\section*{Solution key: anisotropic dipole vertex and its uniaxial limit}

\subsection*{Result to be derived and conventions}

An electron of charge $-e$ ($e>0$) couples to the polar phonon $\nu$ of wave vector $\mathbf q$ through
\begin{equation}
g_\nu(\mathbf q)=\frac{i e^2}{\varepsilon_0\Omega}\sum_k\sqrt{\frac{\hbar}{2NM_k\omega_\nu}}\;
\frac{\mathbf q\cdot Z^*_k\cdot\mathbf e_{k\nu}}{\mathbf q\cdot\varepsilon_\infty\cdot\mathbf q}.
\label{vogl}
\end{equation}
In a uniaxial crystal the coupled modes obey
\begin{equation}
\varepsilon_L(\omega)\equiv\varepsilon_\perp(\omega)\sin^2\theta+\varepsilon_\parallel(\omega)\cos^2\theta=0,
\label{modes}
\end{equation}
where $\theta$ is the angle between $\mathbf q$ and the axis. For small anisotropy of the transverse frequencies the quasi-TO mode has a vertex of first order in that anisotropy. It is proportional to $\sin\theta\cos\theta$ if the oscillator strengths are equal.

SI units are used. The crystal has $N$ cells of volume $\Omega$, and $V=N\Omega$. The vertex is the leading term for small $\mathbf q\neq0$. The displacements and the coupling are
\begin{equation}
\mathbf u_{lk}=\sum_{\mathbf q\nu}\sqrt{\frac{\hbar}{2NM_k\omega_\nu}}\,\mathbf e_{k\nu}e^{i\mathbf q\cdot\mathbf R_l}B_{\mathbf q\nu},\qquad
H_{ep}=\sum_{\mathbf q\nu}g_\nu(\mathbf q)e^{i\mathbf q\cdot\mathbf r}B_{\mathbf q\nu},
\label{conv}
\end{equation}
with $B_{\mathbf q\nu}=b_{\mathbf q\nu}+b^\dagger_{-\mathbf q\nu}$, $\sum_k|\mathbf e_{k\nu}|^2=1$ and $\mathbf e_{k\nu}(-\mathbf q)=\mathbf e_{k\nu}(\mathbf q)^*$. The first index of the Born charge $Z^*_k$ belongs to the polarization, the second to the displacement. The tensor $\varepsilon_\infty$ is the relative permittivity at clamped ions.

In monoclinic $\beta$-Ga$_2$O$_3$ take $y$ along the twofold axis. Rotation by $\pi$ about $y$ reverses the $xy$ and $yz$ elements of $\varepsilon_\infty$, so they vanish, and the denominator of \eqref{vogl} is
\begin{equation}
\mathbf q\cdot\varepsilon_\infty\cdot\mathbf q=\varepsilon_{xx}q_x^2+\varepsilon_{yy}q_y^2+\varepsilon_{zz}q_z^2+2\varepsilon_{xz}q_xq_z .
\end{equation}
The uniaxial limit is a model with $\varepsilon_{xz}=0$ and $\varepsilon_{xx}=\varepsilon_{yy}$ at every frequency, and with its axis along $z$. Choose $\hat{\mathbf q}=(\sin\theta,0,\cos\theta)$. The model has one polar oscillator $Q_j$ per direction, with transverse frequency $\omega_j$ and
\begin{equation}
\ddot Q_j=-\omega_j^2Q_j+e z_jE_j,\qquad P_j=\frac{e z_j}{\Omega}Q_j,\qquad p_j^2=\frac{e^2z_j^2}{\varepsilon_0\Omega}.
\label{osc}
\end{equation}
Here $z_j>0$ is the sum $\sum_kZ^*_k\cdot\boldsymbol\xi^{(j)}_k/\sqrt{M_k}$ along $j$, formed with the transverse eigenvector $\boldsymbol\xi^{(j)}$. The labels $\perp$ and $\parallel$ stand for $j=x$ and $j=z$. Further, $\varepsilon_\theta=\varepsilon_{\infty\perp}\sin^2\theta+\varepsilon_{\infty\parallel}\cos^2\theta$ and $\Delta=\omega_\parallel^2-\omega_\perp^2$.

\subsection*{Derivation A: potential of the lattice dipoles, then eigenvectors [7 marks]}

\textbf{Vertex.} A displacement wave with amplitudes $\mathbf U_k$ carries the polarization $\mathbf P=(e/\Omega)\sum_kZ^*_k\cdot\mathbf U_k$. Without free charge, $\mathbf q\cdot(\varepsilon_0\varepsilon_\infty\cdot\mathbf E+\mathbf P)=0$. With $\mathbf E=-i\mathbf q\phi$ this gives
\begin{equation}
\phi=-\frac{i\,\mathbf q\cdot\mathbf P}{\varepsilon_0\,\mathbf q\cdot\varepsilon_\infty\cdot\mathbf q}.
\label{phi}
\end{equation}
The electron energy is $-e\phi$. Inserting $\mathbf U_k=\sqrt{\hbar/(2NM_k\omega_\nu)}\,\mathbf e_{k\nu}$ yields \eqref{vogl}.

\textbf{Uniaxial modes.} The field $\mathbf E=-\hat{\mathbf q}(\hat{\mathbf q}\cdot\mathbf P)/(\varepsilon_0\varepsilon_\theta)$ acts back on the oscillators \eqref{osc}. The $y$ oscillator has no dipole along $\mathbf q$ and stays uncoupled. For $x$ and $z$ the dynamical matrix is
\begin{equation}
C_{ij}=\omega_i^2\delta_{ij}+s_is_j,\qquad s_\perp=\frac{p_\perp\sin\theta}{\sqrt{\varepsilon_\theta}},\quad s_\parallel=\frac{p_\parallel\cos\theta}{\sqrt{\varepsilon_\theta}} .
\label{C}
\end{equation}
Let $\mathbf a_\nu$ be a normalized real eigenvector and $\sigma_\nu=\mathbf s\cdot\mathbf a_\nu$. For $\sigma_\nu\ne0$ and $\omega_\nu\neq\omega_j$, the eigenvalue equation gives $a_j=s_j\sigma_\nu/(\omega_\nu^2-\omega_j^2)$. Multiplication by $s_j$ and summation give
\begin{equation}
1+\sum_j\frac{s_j^2}{\omega_j^2-\omega_\nu^2}=0 .
\end{equation}
Multiplied by $\varepsilon_\theta$, this is \eqref{modes} with
\begin{equation}
\varepsilon_j(\omega)=\varepsilon_{\infty j}+\frac{p_j^2}{\omega_j^2-\omega^2}.
\label{epsj}
\end{equation}
Substituting $\mathbf e_{k\nu}=\sum_j a_j\boldsymbol\xi^{(j)}_k$ in \eqref{vogl} gives
\begin{equation}
g_\nu=\frac{ie}{q}\sqrt{\frac{\hbar}{2\varepsilon_0V\omega_\nu\varepsilon_\theta}}\;\sigma_\nu .
\label{gsigma}
\end{equation}

\textbf{Quasi-TO vertex.} Let $S=|\mathbf s|$, $\hat{\mathbf s}=\mathbf s/S$ and $\mathbf t=(-s_\parallel,s_\perp)/S$. At $\Delta=0$ the LO mode lies along $\hat{\mathbf s}$ and the TO mode along $\mathbf t$, and their squared frequencies differ by $S^2$. The mixing element is $\hat{\mathbf s}\cdot C\cdot\mathbf t=\Delta s_\perp s_\parallel/S^2$. First-order perturbation theory for $|\Delta|\ll S^2$ then gives $\sigma_{TO}=-\Delta s_\perp s_\parallel/S^3$, with the sign of $\mathbf a_{TO}$ fixed by $\mathbf a_{TO}\cdot\mathbf t>0$. Hence
\begin{equation}
g_{TO}=-\frac{ie}{q}\sqrt{\frac{\hbar}{2\varepsilon_0V\omega_\perp}}\;
\frac{\Delta\,p_\perp p_\parallel\sin\theta\cos\theta}{(p_\perp^2\sin^2\theta+p_\parallel^2\cos^2\theta)^{3/2}} .
\label{gto}
\end{equation}
For $p_\perp=p_\parallel=p$ the last fraction is $\Delta\sin\theta\cos\theta/p$, which is the stated angular law.

\subsection*{Derivation B: force of the electron on the ions, then pole strengths [7 marks]}

\textbf{Vertex.} Fix the electron at $\mathbf r$. Its charge density has the components $-(e/V)e^{i\mathbf q'\cdot(\mathbf r'-\mathbf r)}$. With clamped ions, Gauss's law gives the field
\begin{equation}
\mathbf E(\mathbf r')=\sum_{\mathbf q'\ne0}\frac{i e\,\mathbf q'}{\varepsilon_0V\,\mathbf q'\cdot\varepsilon_\infty\cdot\mathbf q'}\,e^{i\mathbf q'\cdot(\mathbf r'-\mathbf r)} .
\end{equation}
Equality of the mixed second derivatives of the electric enthalpy makes $Z^*_k$ also the force per field, so $\mathbf F_{lk}=e\,\mathbf E\cdot Z^*_k$. The energy linear in the displacements is $-\sum_{lk}\mathbf F_{lk}\cdot\mathbf u_{lk}$. Insert \eqref{conv}. The sum over cells equals $N$ if $\mathbf q'+\mathbf q$ is a reciprocal lattice vector and zero otherwise. As $\mathbf q\to0$ the field coefficient for $\mathbf q'=-\mathbf q$ grows as $1/q$, while that for each other such $\mathbf q'$ stays finite, so at leading order $\mathbf q'=-\mathbf q$ alone is kept. The two minus signs cancel, $N/V=1/\Omega$, and the coefficient of $e^{i\mathbf q\cdot\mathbf r}B_{\mathbf q\nu}$ is \eqref{vogl}.

\textbf{Uniaxial modes.} Driving \eqref{osc} at frequency $\omega$ gives \eqref{epsj} directly. A longitudinal field without external charge needs $\hat{\mathbf q}\cdot\mathbf D=\varepsilon_0\varepsilon_L E=0$ with $E\neq0$, which is \eqref{modes}.

\textbf{Coupling strength.} The interaction of two electrons at $\mathbf q,\omega$ is $W=e^2/(\varepsilon_0Vq^2\varepsilon_L(\omega))$. The same quantity follows from $H_{ep}$. With $\rho_{\mathbf q}=\sum_n e^{i\mathbf q\cdot\mathbf r_n}$, the Heisenberg equations give
\begin{equation}
\ddot B_{\mathbf q\nu}=-\omega_\nu^2B_{\mathbf q\nu}-\frac{2\omega_\nu}{\hbar}g_\nu^*\rho_{-\mathbf q}.
\end{equation}
Phonon exchange therefore contributes $2\omega_\nu|g_\nu|^2/[\hbar(\omega^2-\omega_\nu^2)]$ to $W$. Equating the residues in the variable $\omega^2$ gives
\begin{equation}
|g_\nu|^2=\frac{\hbar e^2}{2\varepsilon_0Vq^2\omega_\nu}\left[\frac{d\varepsilon_L}{d(\omega^2)}\right]^{-1}_{\omega_\nu}.
\label{res}
\end{equation}

\textbf{Quasi-TO vertex.} Take $0<\theta<\pi/2$, $\Delta\ne0$ and write $\omega_{TO}^2=\omega_\perp^2+y\Delta$, $A=p_\perp^2\sin^2\theta$, $D=p_\parallel^2\cos^2\theta$. As $\Delta\to0$ the terms of order $1/\Delta$ in \eqref{modes} must cancel, so $A/y=D/(1-y)$ and $y=A/(A+D)$. The derivative becomes
\begin{equation}
\frac{d\varepsilon_L}{d(\omega^2)}=\frac1{\Delta^2}\left[\frac{A}{y^2}+\frac{D}{(1-y)^2}\right]=\frac{(A+D)^3}{\Delta^2AD}.
\end{equation}
With \eqref{res} this gives the squared modulus of \eqref{gto}.

\subsection*{Numerical check in a uniaxial model [3 marks]}

The model takes two compiled values for Ga$_2$O$_3$: the room-temperature static permittivity along $a^*$, 10.2 (Gopalan 2020), as $\varepsilon_\perp(0)$, and the isotropic high-frequency value 3.57 (M. Schubert 2016, temperature not stated) as $\varepsilon_\infty$. Assumed transverse energies are $\hbar\omega_\perp=$ 40 meV and $\hbar\omega_\parallel=$ 42 meV. Assumed equal strengths give $p^2=[\varepsilon_\perp(0)-\varepsilon_\infty]\omega_\perp^2$. To first order in $\Delta$,
\begin{equation}
\left|\frac{g_{TO}}{g_{LO}}\right|=\frac{|\Delta|}{\omega_\perp^2}\,
\frac{\varepsilon_\infty\sin\theta\cos\theta}{\varepsilon_\perp(0)-\varepsilon_\infty}
\left[\frac{\varepsilon_\perp(0)}{\varepsilon_\infty}\right]^{1/4},
\end{equation}
because $\sigma_{LO}=S$ and $\omega_{LO}^2=\omega_\perp^2+S^2$ at zeroth order.

At $\theta=\pi/6$ this ratio is 0.0311. Diagonalizing \eqref{C} gives 0.0302, with mode energies 40.5 meV (quasi-TO) and 68.5 meV (quasi-LO). These are results of the model, not of monoclinic $\beta$-Ga$_2$O$_3$.

The first-order expansion in $\Delta$ is compared with the diagonalization of \eqref{C} by plotting $|g_{TO}/g_{LO}|$ against $\theta$ for $\hbar\omega_\parallel=$ 42 meV and for a larger assumed value of 50 meV, with $\hbar\omega_\perp=$ 40 meV, the two permittivities and the equal strengths held fixed. At the smaller anisotropy the full ratio stays close to the $\sin\theta\cos\theta$ law. At the larger one it falls visibly below the law at small $\theta$ and rises above it at large $\theta$, so that its maximum moves away from the axis.

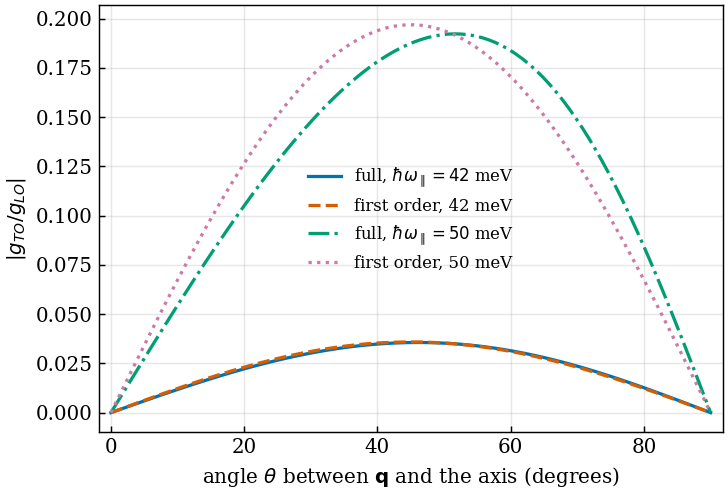

\subsection*{What each route assumes [3 marks]}

Both routes assume harmonic ions, electrostatic fields without retardation, a linear electronic response that follows the ions instantaneously, and the leading order in $\mathbf q$. Their uniaxial parts share the oscillators \eqref{osc}, and \eqref{gto} requires $|\Delta|\ll S^2$.

\begin{itemize}
\item Route A takes $Z^*_k$ as polarization per displacement and needs the phonon eigenvectors. It gives the phase of $g_\nu$ once the sign of the eigenvector is fixed.
\item Route B takes $Z^*_k$ as force per field, which requires an electric enthalpy with equal mixed derivatives. Its second part needs undamped modes, so that the poles are real, and uses $\varepsilon_L(\omega)$ in place of eigenvectors. The residue fixes $|g_\nu|$; the phase comes from \eqref{vogl}.
\end{itemize}